# Where is the maximum of the grain-boundary barrier in my polysilicon series, and what trap density does it imply?

## Question

I have barrier heights $E_B$, defined as the band bending between a grain's centre and its boundary, for seven boron-doped polysilicon films with different total boron concentrations $C$. The values were made for an exercise and are rounded as data would be.

| Film | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|
| $C$ ($10^{18}\,\mathrm{cm^{-3}}$) | 0.6 | 1.0 | 1.6 | 3.5 | 5.0 | 7.0 | 10.0 |
| $E_B$ (meV) | 39 | 59 | 101 | 115 | 73 | 57 | 38 |

Each barrier has a relative error $s_E$ of 4 % and each concentration an error $s_C$ of 3 %. All films share the grain size $L$ = 20 nm, known to $s_L$ = 5 %. These errors are independent. The relative permittivity is assumed to be 12. An unknown fraction $f$ of the boron is electrically active.

Why does the barrier rise and then fall? Is my largest reading the maximum? And how do I get $f$ and the trap density $Q_t$ per boundary area, with error bars?

## Answer

The barrier rises as long as the boundary traps can take up all the holes of a grain, and it falls once they are full. Each branch fixes one constant, and the maximum lies where the branches cross.

### Premises

I use SI units, with $q>0$ the elementary charge and $\varepsilon$ the absolute permittivity. The results hold for this model:

- The film is a one-dimensional row of identical grains of length $L$, separated by boundary planes of zero thickness.
- Ionized acceptors form a uniform charge of number density $N=fC$. The remaining boron is neutral.
- Each boundary carries $Q_t$ traps per area, neutral when empty and of charge $+q$ when holding a hole.
- The traps are deep, meaning that they capture holes until either the traps are full or the grain has no holes left.
- A layer of width $w$ on each side of a boundary has no free carriers, and the rest of the grain is neutral (the depletion approximation).
- $L$, $Q_t$ and $f$ are the same in all seven films.

### The barrier and its maximum

Put a boundary at $x=0$. In $0<x<w$ the charge density is $-qN$, so Poisson's equation reads $\phi''=qN/\varepsilon$. The field vanishes at $x=w$, either because the neutral region starts there or, if $w=L/2$, by symmetry. With $\phi(w)=0$,

$$\phi(x)=\frac{qN}{2\varepsilon}(w-x)^2 .$$

A hole has potential energy $q\phi$, so it meets the barrier

$$E_B=q\phi(0)=\frac{q^2Nw^2}{2\varepsilon}.$$

Neutrality requires $2Nw$ trapped holes per boundary area. One grain can supply $NL$ and one boundary can hold $Q_t$, so $2Nw=\min(NL,\,Q_t)$. Inserting $w=L/2$ or $w=Q_t/2N$ gives

$$E_B=\begin{cases}\dfrac{q^2L^2N}{8\varepsilon}, & N\le Q_t/L,\\[2ex] \dfrac{q^2Q_t^2}{8\varepsilon N}, & N\ge Q_t/L.\end{cases}$$

The first branch increases with $N$ because more charge sits in a layer of fixed width. The second decreases because a fixed charge is compensated within a shrinking layer. They meet at the critical doping $N^*$, which is therefore the position of the maximum:

$$N^*=\frac{Q_t}{L},\qquad E_{\max}=\frac{q^2Q_tL}{8\varepsilon}.$$

### What the barriers determine

In terms of your variable $C$, the model is

$$E_B=\min\!\left(AC,\ \frac{B}{C}\right),\qquad A=\frac{q^2fL^2}{8\varepsilon},\qquad B=\frac{q^2Q_t^2}{8\varepsilon f}.$$

The height of the peak and the boron concentration at which it occurs follow from $A$ and $B$:

$$E_{\max}=\sqrt{AB},\qquad C^*=\sqrt{B/A}.$$

The replacement $L\to\lambda L$, $Q_t\to Q_t/\lambda$, $f\to f/\lambda^2$ leaves $A$ and $B$ unchanged. Barrier data therefore cannot separate the three parameters, and the independently known grain size is needed:

$$Q_t=\frac{8\varepsilon\sqrt{AB}}{q^2L},\qquad f=\frac{8\varepsilon A}{q^2L^2},\qquad N^*=\frac{8\varepsilon\sqrt{AB}}{q^2L^2}.$$

### The fit

On the rising branch $E_B/C$ is the constant $A$, and on the falling branch $E_BC$ is the constant $B$. In the units of your table these combinations are:

| Film | 1 | 2 | 3 | 4 | 5 | 6 | 7 |
|---|---|---|---|---|---|---|---|
| $E_B/C$ | 65.0 | 59.0 | 63.1 | 32.9 | 14.6 | 8.1 | 3.8 |
| $E_BC$ | 23.4 | 59.0 | 161.6 | 402.5 | 365.0 | 399.0 | 380.0 |

I take logarithms in those units and treat each relative error as the standard deviation of a natural logarithm. Both $\ln E_B-\ln C$ and $\ln E_B+\ln C$ then have variance

$$\sigma^2=s_E^2+s_C^2,$$

so $\sigma$ = 5.0 %. The quantity to minimize is

$$\chi^2=\frac{1}{\sigma^2}\sum_{i=1}^{7}\left[\ln E_{B,i}-\ln\min\!\left(AC_i,\frac{B}{C_i}\right)\right]^2 .$$

Assign the first $n_1$ films to the rising branch and the other $n_2=7-n_1$ to the falling one. Setting the derivatives with respect to $\ln A$ and $\ln B$ to zero gives two averages:

$$\ln A=\frac1{n_1}\sum_{i\le n_1}\ln\frac{E_{B,i}}{C_i},\qquad \ln B=\frac1{n_2}\sum_{i>n_1}\ln\left(E_{B,i}C_i\right).$$

Any pair $(A,B)$ produces one of the eight assignments $n_1=0,\dots,7$, and its $\chi^2$ cannot be below the minimum for that assignment. The choice $n_1=3$ gives $\chi^2$ = 4.5 for five degrees of freedom. The best of the other seven gives 127.

For $n_1=3$ the averages yield $A$ = 6.23 × 10⁻¹⁷ meV cm³ and $B$ = 3.86 × 10²⁰ meV cm⁻³. The branches cross at $C^*$ = 2.49 × 10¹⁸ cm⁻³, between films 3 and 4. This solution reproduces its own assignment, so it is the global minimum.

The peak height is $E_{\max}$ = 155 meV. It lies 35 % above your largest reading, because none of the films sits at the crossing.

The peak is a sharp corner in the gap between films 3 and 4, as the plot of the readings and of $\min(AC,\,B/C)$ at the fitted $A$ and $B$ shows. On logarithmic axes the two branches are straight lines of slope $+1$ and $-1$ that meet at $C^*$ = 2.49 × 10¹⁸ cm⁻³. Your largest reading, 115 meV, already belongs to the falling branch.

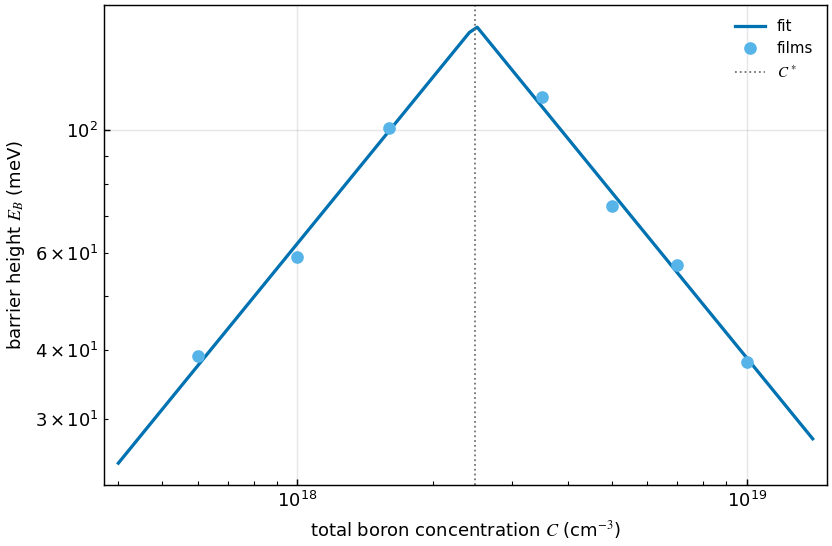

### How the errors carry through

Hold the assignment fixed. The two averages use different films, so they are independent, with

$$\operatorname{Var}(\ln A)=\frac{\sigma^2}{n_1},\qquad \operatorname{Var}(\ln B)=\frac{\sigma^2}{n_2}.$$

Each inferred quantity has the form $P\propto A^aB^bL^c$. Its logarithm is linear in three independent variables, so its relative error $s_P$ obeys

$$s_P^2=a^2\frac{\sigma^2}{n_1}+b^2\frac{\sigma^2}{n_2}+c^2s_L^2 .$$

With $n_1=3$, $n_2=4$ and the assumed permittivity, the model's parameters are:

| Quantity | $(a,b,c)$ | Value | Relative error |
|---|---|---|---|
| $E_{\max}$ | $(\tfrac12,\tfrac12,0)$ | 155 meV | 1.9 % |
| $C^*$ | $(-\tfrac12,\tfrac12,0)$ | 2.49 × 10¹⁸ cm⁻³ | 1.9 % |
| $Q_t$ | $(\tfrac12,\tfrac12,-1)$ | 4.1 × 10¹² cm⁻² | 5.4 % |
| $N^*$ | $(\tfrac12,\tfrac12,-2)$ | 2.1 × 10¹⁸ cm⁻³ | 10 % |
| $f$ | $(1,0,-2)$ | 0.83 | 10 % |

The grain size supplies 87 % of the variance of $\ln Q_t$. More films would reduce the first two terms of $s_P^2$, but they cannot bring the error of $Q_t$ below $s_L$.

The errors of $Q_t$ and $f$ are correlated, because both contain $A$ and $L$. Multiplying their exponents term by term gives

$$\operatorname{Cov}(\ln Q_t,\ln f)=\frac{\sigma^2}{2n_1}+2s_L^2,$$

which corresponds to a correlation coefficient of 0.97. An underestimated grain size raises both together.

The fitted $\ln f$ lies 1.8 standard errors below zero, so full activation is not excluded at two standard errors. If you discard the grain-size measurement, the condition $f\le1$ still gives the bounds

$$L\ge\frac{\sqrt{8\varepsilon A}}{q},\qquad Q_t\le\frac{\sqrt{8\varepsilon B}}{q},$$

which at the fitted $A$ and $B$ are 18.2 nm and 4.5 × 10¹² cm⁻².

### Errors common to all films

Suppose all barriers are read too high by a factor $\kappa$ and all concentrations by a factor $\eta$. The fit then returns $\kappa A/\eta$ and $\kappa\eta B$ with the same residuals, so $\chi^2$ cannot reveal either error.

By the inversion formulas, $E_{\max}$, $Q_t$ and $N^*$ are multiplied by $\kappa$, $C^*$ by $\eta$, and $f$ by $\kappa/\eta$. A miscalibrated boron scale thus shifts the apparent peak position and the active fraction, but it cancels from the peak height and the trap density.